\section*{Tunnel-field sensitivity to hole taper: inferring stack thickness and field}

\subsection*{Model and conventions}

\begin{itemize}
\item Each cell is treated as a long coaxial cylinder: channel radius $r$, dielectric thickness $t$, gate radius $R=r+t$. Channel surface and gate are equipotentials.
\item The dielectric stack is uncharged and has one permittivity. All cells share the same $t$; $r$ varies along the hole.
\item $V$ is the magnitude of the potential drop across the stack. $F$ is the magnitude of the radial field in the dielectric at the channel surface.
\item The tunnel-current density is a strictly increasing function of $F$, the same function in every cell. Equal current densities therefore mean equal $F$.
\end{itemize}

\subsection*{Problem}

In one deck the channel radius falls from 45 nm at the top to 35 nm at the bottom. For three cells, the voltage $V$ is recorded at which the tunnel-current density reaches one chosen level. The readings are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{llll}
Cell & Index & $r$ (nm) & $V$ (V)\\ \hline
top & 1 & 45 & 16.17\\
middle & 0 & 40 & 15.85\\
bottom & 2 & 35 & 15.48
\end{tabular}
\end{center}

All errors are independent, with standard errors $s_V=$ 0.01 V (rounding included) and $s_r=$ 0.1 nm. Infer $t$ and the common field $F$ from cells 1 and 2, test the result on cell 0, and find the sensitivity of $F$ to $r$ at fixed voltage.

\subsection*{Forward relation}

Without charge, Gauss's law makes the field at radius $\rho$ equal to $Fr/\rho$. Integration across the stack gives
\begin{equation}
V=\int_r^{R}\frac{Fr}{\rho}\,d\rho=F\,g(r,t),\qquad g(r,t)=r\ln\!\left(1+\frac{t}{r}\right).
\end{equation}
Define
\begin{equation}
q(r,t)=\frac{t/R}{\ln(R/r)} .
\end{equation}
Differentiation of $\ln g$ gives
\begin{equation}
\frac{\partial\ln g}{\partial\ln t}=q,\qquad
\frac{\partial\ln g}{\partial\ln r}=1-q .
\end{equation}
At fixed $V$ and $t$, $\ln F=\ln V-\ln g$, so
\begin{equation}
S\equiv\left.\frac{d\ln F}{d\ln r}\right|_{V,t}=-1+\frac{t/R}{\ln(R/r)}=q-1 .
\end{equation}

\textbf{Sign.} On $r<\rho<R$ the integrand of $\ln(R/r)=\int_r^R d\rho/\rho$ lies between $1/R$ and $1/r$. Hence $t/R<\ln(R/r)<t/r$, and
\begin{equation}
\frac{r}{R}<q<1 .
\end{equation}
So $S<0$: at fixed voltage the narrower cell has the higher surface field.

\subsection*{Inversion}

The common field cancels from the ratio of the end readings:
\begin{equation}
\frac{V_1}{V_2}=\frac{r_1\ln(1+t/r_1)}{r_2\ln(1+t/r_2)} .
\end{equation}

\textbf{Uniqueness.} The logarithm of the right side has slope $q_1-q_2$ in $\ln t$, where $q_i=q(r_i,t)$. Since $q$ depends on $t/r$ alone,
\begin{equation}
\frac{\partial q}{\partial\ln r}=-\frac{\partial q}{\partial\ln t}=q\left(q-\frac{r}{R}\right)>0 ,
\end{equation}
so $q_1>q_2$ for $r_1>r_2$. The right side rises from 1 as $t\to0$ to $r_1/r_2$ as $t\to\infty$. One root exists when $1<V_1/V_2<r_1/r_2$. Here $V_1/V_2=$ 1.0446 and $r_1/r_2=$ 1.286, so the condition holds.

Numerical solution gives
\begin{equation}
t=19.15\ \text{nm},\qquad
F=\frac{V_1}{g(r_1,t)}=1.014\ \text{V/nm}.
\end{equation}
These digits are carried for the error calculation below.

\subsection*{Propagation of errors}

Linearise $\ln V_i=\ln F+\ln g(r_i,t)$ and collect the data errors in
\begin{equation}
a_i=\delta\ln V_i-(1-q_i)\,\delta\ln r_i=\delta\ln F+q_i\,\delta\ln t .
\end{equation}
The two equations for $i=1,2$ have the solution
\begin{equation}
\delta\ln t=\frac{a_1-a_2}{q_1-q_2},\qquad
\delta\ln F=\frac{q_1a_2-q_2a_1}{q_1-q_2}.
\end{equation}
With independent errors, the variance of $a_i$ is
\begin{equation}
s_i^2=\left(\frac{s_V}{V_i}\right)^2+\left(\frac{(1-q_i)s_r}{r_i}\right)^2 ,
\end{equation}
and therefore
\begin{align}
\operatorname{var}(\ln t)&=\frac{s_1^2+s_2^2}{(q_1-q_2)^2},\\
\operatorname{var}(\ln F)&=\frac{q_2^2s_1^2+q_1^2s_2^2}{(q_1-q_2)^2},\\
\operatorname{cov}(\ln t,\ln F)&=-\frac{q_2s_1^2+q_1s_2^2}{(q_1-q_2)^2}.
\end{align}

\textbf{Numbers.} $q_1=$ 0.8420 and $q_2=$ 0.8104. The factor $1/(q_1-q_2)=$ 31.7 multiplies the relative error of the voltage ratio on its way to $t$. It diverges as $r_1\to r_2$: the taper supplies the information on $t$. Voltage errors contribute 66\% of $\operatorname{var}(\ln t)$, radius errors the rest.

The calculated ratio $g(r_1,t)/g(r_2,t)$ is compared with the measured ratio $V_1/V_2$ as $t$ varies, with the radii held at 45 and 35 nm. The outer horizontal lines lie one standard error from the measured ratio, counting voltage errors only. The curve crosses the measured ratio at the inferred thickness, but rises so gently that this narrow band in the ratio corresponds to about 0.5 nm in $t$ on either side.

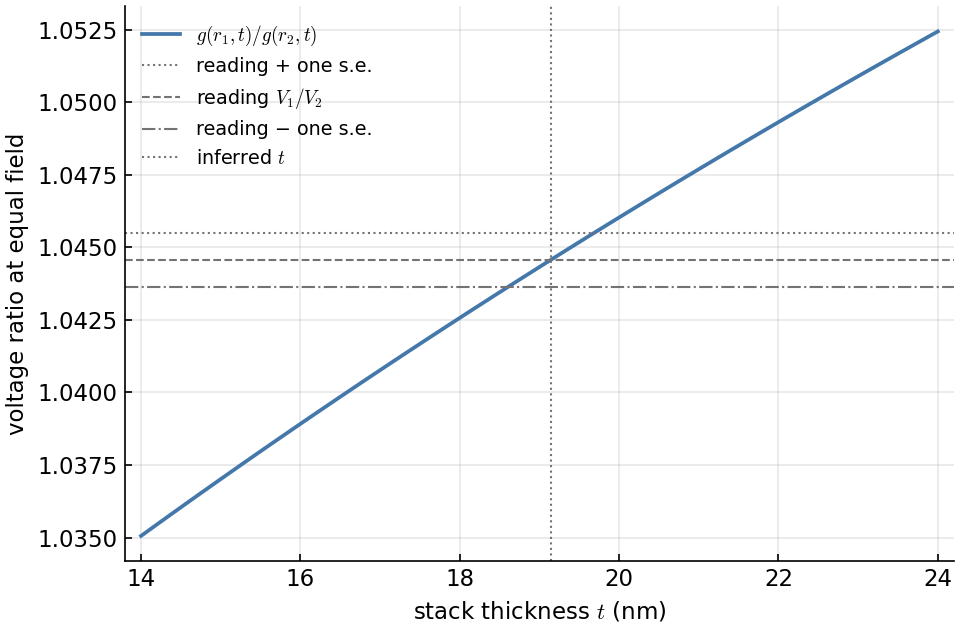

Multiplying the logarithmic standard errors by $t$ and $F$ gives
\begin{align}
t&=(19.1\pm 0.7)\ \text{nm},\\
F&=(1.01\pm 0.03)\ \text{V/nm}.
\end{align}
The correlation coefficient of $\ln t$ and $\ln F$ is -0.9998. Its negative sign means that too large a $t$ tends to accompany too small an $F$.

\textbf{Check of the linear step.} Raise $V_1$ by $s_V$ and solve the ratio equation again: $t$ shifts by 0.377 nm. The linear formula gives 0.375 nm.

\subsection*{Test on the middle cell}

The inferred parameters predict
\begin{equation}
V_0^{\rm pred}=F\,g(r_0,t)=15.859\ \text{V}.
\end{equation}
The reading lies 8.5 mV below this. The prediction shares the errors of cells 1 and 2, so the logarithmic residual has the error
\begin{equation}
\delta\ln\frac{V_0}{V_0^{\rm pred}}=a_0-w_1a_1-w_2a_2,
\end{equation}
\begin{equation}
w_1=\frac{q_0-q_2}{q_1-q_2},\qquad w_2=\frac{q_1-q_0}{q_1-q_2}.
\end{equation}
Its standard error is $\sqrt{s_0^2+w_1^2s_1^2+w_2^2s_2^2}$, which corresponds to 15 mV. The residual is smaller than one standard error, so the middle reading is consistent with the model.

\subsection*{Sensitivity and field spread}

At a specified radius of 40 nm, the error of $S$ comes from $t$:
\begin{equation}
s_S=q_0\left(q_0-\frac{r_0}{r_0+t}\right)\sqrt{\operatorname{var}(\ln t)} ,
\end{equation}
\begin{equation}
S=-0.172\pm 0.004.
\end{equation}
To first order, a radius smaller by 1\% raises the field at fixed voltage by 0.17\%.

Across the whole deck no value of $t$ is needed. At one common voltage the fields are $V/g(r_i,t)$, hence
\begin{equation}
\frac{F_2}{F_1}=\frac{g(r_1,t)}{g(r_2,t)}=\frac{V_1}{V_2}
=\exp\!\left(-\int_{r_2}^{r_1}S\,\frac{dr}{r}\right).
\end{equation}
The bottom field exceeds the top field by
\begin{equation}
(4.46\pm 0.09)\ \% ,
\end{equation}
where the error is $(V_1/V_2)\,s_V\sqrt{V_1^{-2}+V_2^{-2}}$. This ratio refers to the two measured cells, so errors in their recorded radii do not enter. The same voltage data thus fix the field spread without the factor $1/(q_1-q_2)$ that enlarges the error of $t$.